# The membrane effect in graphite: the bending contribution to in-plane thermal expansion with an interlayer cutoff

A layer that ripples out of its plane covers less projected area than its own surface. Heating increases the ripples, which by itself shrinks the projected area at zero in-plane stress. For bending waves this gives the areal thermal expansion coefficient

$$\boxed{\alpha_A=-\frac{k_B}{4\pi\kappa}\,\ln\frac{q_{\max}}{q_{\min}}}$$

Here $\kappa$ is the bending rigidity of one layer. The upper wavevector $q_{\max}$ is set by temperature, and the lower one, $q_{\min}$, is set in graphite by the springs between layers. Two derivations follow, one from the free energy and one from the mean stress.

## Model and conventions

- The areal strain $\varepsilon$ is the relative change of the projected area to first order. With in-plane displacements $u_x,u_y$ it is the mean of $\partial_xu_x+\partial_yu_y$ over the layer, and both terms have equal means. The areal coefficient is $\alpha_A=d\varepsilon/dT$ at zero in-plane stress, and the linear coefficient is $\alpha_L=\alpha_A/2$.
- Positions, wavevectors $q$ and areas refer to the unstrained flat layer. The mass per area $\rho$ is therefore fixed.
- Layer $n$ has height displacement $h_n(x,y)$. Neighbouring layers a distance $d$ apart are joined by vertical springs of stiffness $g$ per area, with energy $\tfrac12 g(h_{n+1}-h_n)^2$ per area.
- The stack is periodic with many layers. The phase advance from one layer to the next is $\theta$, and $\langle\dots\rangle_\theta$ is the average over $-\pi<\theta<\pi$.
- $\kappa$, $g$ and $\rho$ do not depend on $\varepsilon$. The springs do not resist sliding of the layers.

The in-plane strain of a rippled layer is

$$u_{ij}=\tfrac12\left(\partial_i u_j+\partial_j u_i+\partial_i h\,\partial_j h\right),$$

and its stretching energy per area is $\tfrac12\lambda(u_{ii})^2+\mu u_{ij}u_{ij}$, with repeated indices summed and $\lambda,\mu$ the two-dimensional Lamé coefficients. For a uniform $\varepsilon$ the term linear in $\varepsilon$ and quadratic in $h$ is

$$\tfrac12 B\,\varepsilon\,|\nabla h|^2,\qquad B=\lambda+\mu .$$

Thus an areal strain acts on the ripples as a tension $B\varepsilon$. Adding bending and springs gives the frequencies

$$\rho\,\omega^2=\kappa q^4+B\varepsilon q^2+G_\theta,\qquad G_\theta=2g(1-\cos\theta).$$

## Derivation 1: free energy and Grüneisen parameter

**Step 1: how strain shifts a mode.** The Grüneisen parameter per areal strain is $\gamma=-\partial\ln\omega/\partial\varepsilon$, taken at $\varepsilon=0$:

$$\gamma(q,\theta)=-\frac{Bq^2}{2(\kappa q^4+G_\theta)} .$$

Without springs this becomes $\gamma(q)=-(\lambda+\mu)/(2\kappa q^2)$. It is negative because stretching stiffens the bending waves.

**Step 2: balance of the free energy.** Per area of one layer,

$$f=\tfrac12B\varepsilon^2+\int\!\frac{d^2q}{(2\pi)^2}\left\langle k_BT\ln\!\left(2\sinh\frac{\hbar\omega}{2k_BT}\right)\right\rangle_\theta .$$

For one mode, $\omega$ times the derivative of its free energy with respect to $\omega$ is its mean energy $E=\tfrac12\hbar\omega\coth(\hbar\omega/2k_BT)$. Setting $\partial f/\partial\varepsilon=0$, with the mode term evaluated at $\varepsilon=0$, gives

$$B\varepsilon=\int\!\frac{d^2q}{(2\pi)^2}\langle\gamma E\rangle_\theta .$$

Differentiation with respect to $T$ replaces $E$ by the heat capacity of the mode:

$$\alpha_A=\frac1B\int\!\frac{d^2q}{(2\pi)^2}\langle\gamma\,k_B\,c(x)\rangle_\theta,\qquad c(x)=\frac{x^2e^x}{(e^x-1)^2},\quad x=\frac{\hbar\omega}{k_BT}.$$

**Step 3: the logarithm.** Take free layers ($g=0$) and classical modes ($c=1$) between two sharp limits. With $d^2q=2\pi q\,dq$,

$$\alpha_A=-\frac{k_B}{4\pi\kappa}\int_{q_{\min}}^{q_{\max}}\frac{dq}{q}=-\frac{k_B}{4\pi\kappa}\ln\frac{q_{\max}}{q_{\min}} .$$

The modulus $B$ has cancelled: a stiffer layer couples more strongly to the ripples and resists the resulting contraction by the same factor. It remains to find the limits that the springs and the heat capacity produce.

**Step 4: the lower limit from the springs.** Choose a wavevector $Q$ low enough that all modes with $q<Q$ are classical, and high enough that $\kappa Q^4\gg g$. Below $Q$, the average over $\theta$ uses

$$\left\langle\frac{1}{\kappa q^4+G_\theta}\right\rangle_\theta=\frac{1}{\sqrt{\kappa q^4(\kappa q^4+4g)}} .$$

With $q_s^4=4g/\kappa$, the integral that replaces $\int dq/q$ is

$$\int_0^Q\frac{q\,dq}{\sqrt{q^4+q_s^4}}=\tfrac12\operatorname{arsinh}\frac{Q^2}{q_s^2}\;\longrightarrow\;\ln\frac{\sqrt2\,Q}{q_s}\qquad(Q\gg q_s).$$

This equals $\ln(Q/q_{\min})$ with

$$q_{\min}=\frac{q_s}{\sqrt2}=\left(\frac g\kappa\right)^{1/4}.$$

**Step 5: the upper limit from the heat capacity.** Above $Q$ the springs drop out, and $\omega=\sqrt{\kappa/\rho}\,q^2$. Define the thermal wavevector $q_T$ by $\hbar\omega=k_BT$:

$$q_T^2=\frac{k_BT}{\hbar}\sqrt{\frac{\rho}{\kappa}} .$$

Then $x=q^2/q_T^2$ and $dq/q=dx/(2x)$. For $x_Q=Q^2/q_T^2\ll1$,

$$\int_Q^\infty\frac{dq}{q}\,c(x)=\frac12\int_{x_Q}^\infty\frac{x\,e^x}{(e^x-1)^2}\,dx\;\longrightarrow\;\frac12-\frac12\ln x_Q=\ln\frac{e^{1/2}q_T}{Q} .$$

The two parts add up to $\ln(e^{1/2}q_T/q_{\min})$, and $Q$ cancels. Hence $q_{\max}=e^{1/2}q_T$, which completes the first derivation.

## Derivation 2: mean stress and ripple amplitude

This route uses neither a Grüneisen parameter nor a heat capacity. It first finds the contraction at temperature $T$ and differentiates at the end.

**Step 1: zero mean stress.** The stress conjugate to $\varepsilon$ is the derivative of the stretching energy, which equals $B\,u_{ii}$. Its average over a layer is

$$\bar\sigma=B\left(\varepsilon+\tfrac12\langle|\nabla h|^2\rangle\right),$$

because the gradients of the periodic part of the in-plane displacement average to zero. With $\bar\sigma=0$,

$$\varepsilon=-\tfrac12\langle|\nabla h|^2\rangle .$$

This is the geometric statement of the membrane effect.

**Step 2: ripple amplitude.** A harmonic mode with occupation $n=1/(e^{x}-1)$ has a mean square displacement proportional to $\hbar(n+\tfrac12)/(\rho\omega)$. The term with $\tfrac12$ does not depend on temperature and drops out of $\alpha_A$. The thermal part of the strain is

$$\varepsilon_{th}=-\frac12\int_0^\infty\frac{q\,dq}{2\pi}\left\langle q^2\,\frac{\hbar n}{\rho\omega}\right\rangle_\theta ,$$

with the frequencies taken at zero tension.

**Step 3: change from wavevector to frequency.** At fixed $\theta$, $\rho\omega^2=\kappa q^4+G_\theta$ gives $q^3dq=\rho\omega\,d\omega/(2\kappa)$. The factor $\rho\omega$ cancels:

$$\varepsilon_{th}=-\frac{\hbar}{8\pi\kappa}\left\langle\int_{\omega_\theta}^\infty n\,d\omega\right\rangle_\theta=\frac{k_BT}{8\pi\kappa}\left\langle\ln\left(1-e^{-x_\theta}\right)\right\rangle_\theta .$$

Here $\omega_\theta=\sqrt{G_\theta/\rho}$ is the frequency at $q=0$, and

$$x_\theta=\frac{\hbar\omega_\theta}{k_BT}=2x_0\left|\sin\frac\theta2\right|,\qquad x_0=\frac{\hbar}{k_BT}\sqrt{\frac g\rho}=\frac{q_{\min}^2}{q_T^2} .$$

The last equality uses $q_{\min}=(g/\kappa)^{1/4}$ and the definition of $q_T$ as abbreviations.

**Step 4: differentiate.** Since $x_\theta\propto1/T$,

$$\alpha_A=-\frac{k_B}{8\pi\kappa}\langle\Phi(x_\theta)\rangle_\theta,\qquad \Phi(x)=\frac{x}{e^x-1}-\ln(1-e^{-x}) .$$

Both terms of $\Phi$ are positive for $x>0$, so the bending contribution in this model is negative at every $T>0$.

**Step 5: the warm limit.** For small $x$, $\Phi(x)=1-\ln x+x^2/24+\dots$. The average of $\ln|\sin(\theta/2)|$ is $-\ln2$, so $\langle\ln x_\theta\rangle_\theta=\ln x_0$. For $x_0\ll1$,

$$\alpha_A=-\frac{k_B}{8\pi\kappa}(1-\ln x_0)=-\frac{k_B}{4\pi\kappa}\ln\frac{e^{1/2}q_T}{q_{\min}} .$$

This is the boxed result with the same two limits as before. The first correction adds $x_0^2/12$ to $1-\ln x_0$.

## Numbers for graphite

**Input values.** The compiled values are $a=$ 2.461 Å (Wikipedia), $c=$ 6.7076 Å (Lebedeva 2016), $C_{11}=$ 1109 GPa, $C_{12}=$ 139 GPa and $C_{13}=$ 0 GPa (Savini 2010), and a bulk modulus $K=$ 33.8 GPa (Ouyang 2019). The bending rigidity is an assumed model parameter, $\kappa=$ 1.5 eV. The temperature is 300 K and the atomic mass is 12.011 amu.

**Layer quantities.** The AB cell contains two layers, so $d=c/2$. With $C_{13}=0$, the layer modulus is $B=(C_{11}+C_{12})d/2$. The in-plane cell of area $\sqrt3a^2/2$ holds two atoms, which gives $\rho$.

**Spring stiffness.** Under a pressure $P$, each in-plane strain is $-P/(C_{11}+C_{12})$ and the strain along $c$ is $-P/C_{33}$. Their sum is $-P/K$, hence

$$\frac1{C_{33}}=\frac1K-\frac{2}{C_{11}+C_{12}},\qquad g=\frac{C_{33}}{d} .$$

The second relation equates the spring energy per area, $\tfrac12g(d\,u_{zz})^2$, to the elastic energy $\tfrac12C_{33}u_{zz}^2d$.

| Quantity | Value | Unit |
|---|---|---|
| $B$ | 209 | N/m |
| $\rho$ | 7.61 × 10⁻⁷ | kg/m² |
| $C_{33}$ | 35.7 | GPa |
| $g$ | 1.07 × 10²⁰ | N/m³ |
| $q_{\min}$ | 4.59 | 1/nm |
| $q_T$ | 8.36 | 1/nm |
| $q_{\max}=e^{1/2}q_T$ | 13.8 | 1/nm |
| $\alpha_A$, logarithm | −5.03 × 10⁻⁶ | 1/K |
| $\alpha_A$, average of $\Phi$ | −5.04 × 10⁻⁶ | 1/K |
| $\alpha_L$, logarithm | −2.51 × 10⁻⁶ | 1/K |

The logarithm and the average of $\Phi$ differ by 0.34 percent. These coefficients belong to the model with the assumed $\kappa$, and they contain the bending contribution alone.

The plot below shows both forms of $\alpha_A$ against temperature, with $\kappa=$ 1.5 eV and the tabulated $g$ and $\rho$ held fixed. The curves nearly coincide at 300 K and separate on cooling. The logarithm changes sign at 33 K, where $q_{\max}=q_{\min}$, while the average of $\Phi$ keeps the coefficient negative.

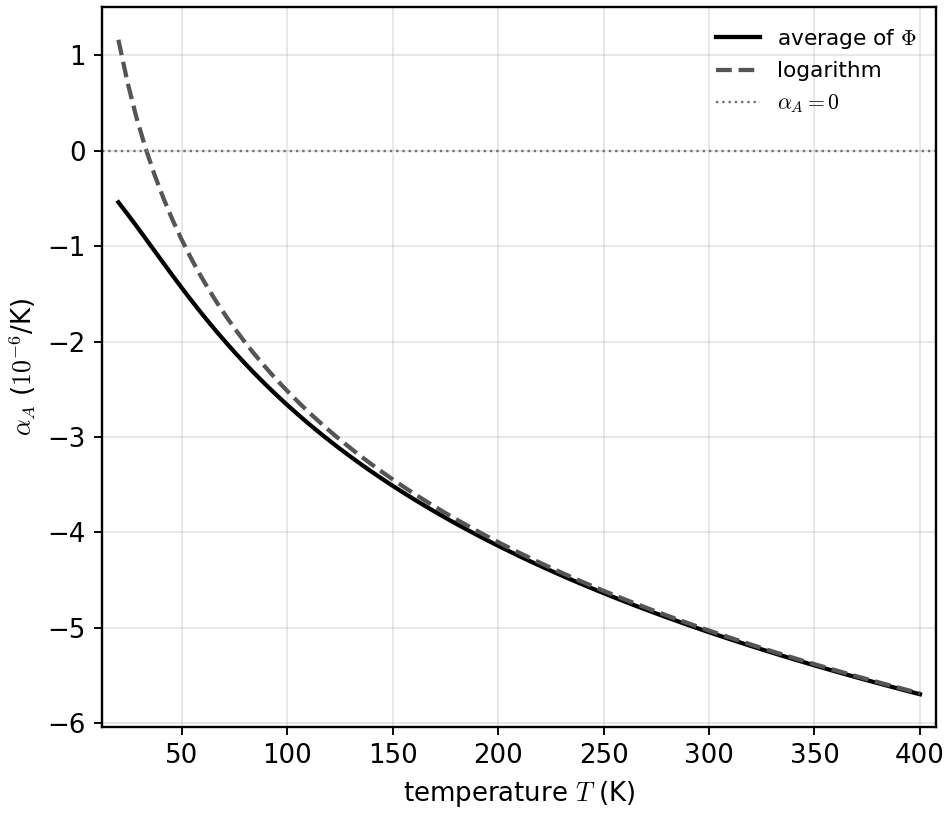

**Effect of the zone boundary.** A circle with the area of the two-dimensional Brillouin zone has radius $q_D=\sqrt{4\pi/(\sqrt3a^2/2)}=$ 15.5 1/nm, which lies above $q_{\max}$. The integrals above continue the bending law to infinite $q$. The part beyond $q_D$ supplies 6.6 percent of the average of $\Phi$.

**Stress in a clamped film.** Suppose a rigid frame keeps the in-plane size of an initially stress-free graphite film fixed. At fixed $\varepsilon$, the mean-stress formula gives, to first order in the ripple amplitude squared,

$$\frac{d\bar\sigma}{dT}=\frac B2\frac{d}{dT}\langle|\nabla h|^2\rangle=-B\alpha_A .$$

Division by $d$ gives a tensile stress that rises by 3.14 MPa per kelvin in this model. The bending contribution puts the heated clamped film under tension because it would contract the free film.

## Other lower cutoffs

For a single layer, the same integral with classical modes up to $q_{\max}\gg q_{\min}$ gives the limits below.

| Restoring term added to $\kappa q^4$ | Integral replacing $\ln(q_{\max}/q_{\min})$ | $q_{\min}$ |
|---|---|---|
| constant tension, $\tau q^2$ | $\tfrac12\ln(1+\kappa q_{\max}^2/\tau)$ | $(\tau/\kappa)^{1/2}$ |
| rigid substrate with springs, $g_s$ | $\tfrac14\ln(1+\kappa q_{\max}^4/g_s)$ | $(g_s/\kappa)^{1/4}$ |

A free periodic sheet of side $L$ has the smallest nonzero wavevector $2\pi/L$. Replacing its mode sum by an integral that starts there sets $q_{\min}=2\pi/L$.

## What each route assumes

**Both routes** use continuum bending, vertical springs and the strain-independent parameters listed at the start. Both keep the first order in the ripple amplitude squared, so the frequencies are those at zero tension. Thermal expansion from in-plane vibrations is left out.

**The free-energy route** assumes thermal equilibrium and harmonic modes whose frequencies follow the uniform strain. It needs $\gamma$ for each mode. Its evaluation by two ranges requires $q_{\min}\ll Q\ll q_T$.

**The mean-stress route** assumes linear elasticity in the strain $u_{ij}$, periodic in-plane displacements and the thermal occupation of harmonic modes. It needs no shift of frequency with strain. Its formula with $\Phi$ holds for any ratio $q_{\min}/q_T$ within the model, and $q_{\min}\ll q_T$ enters at the last step, where the logarithm appears.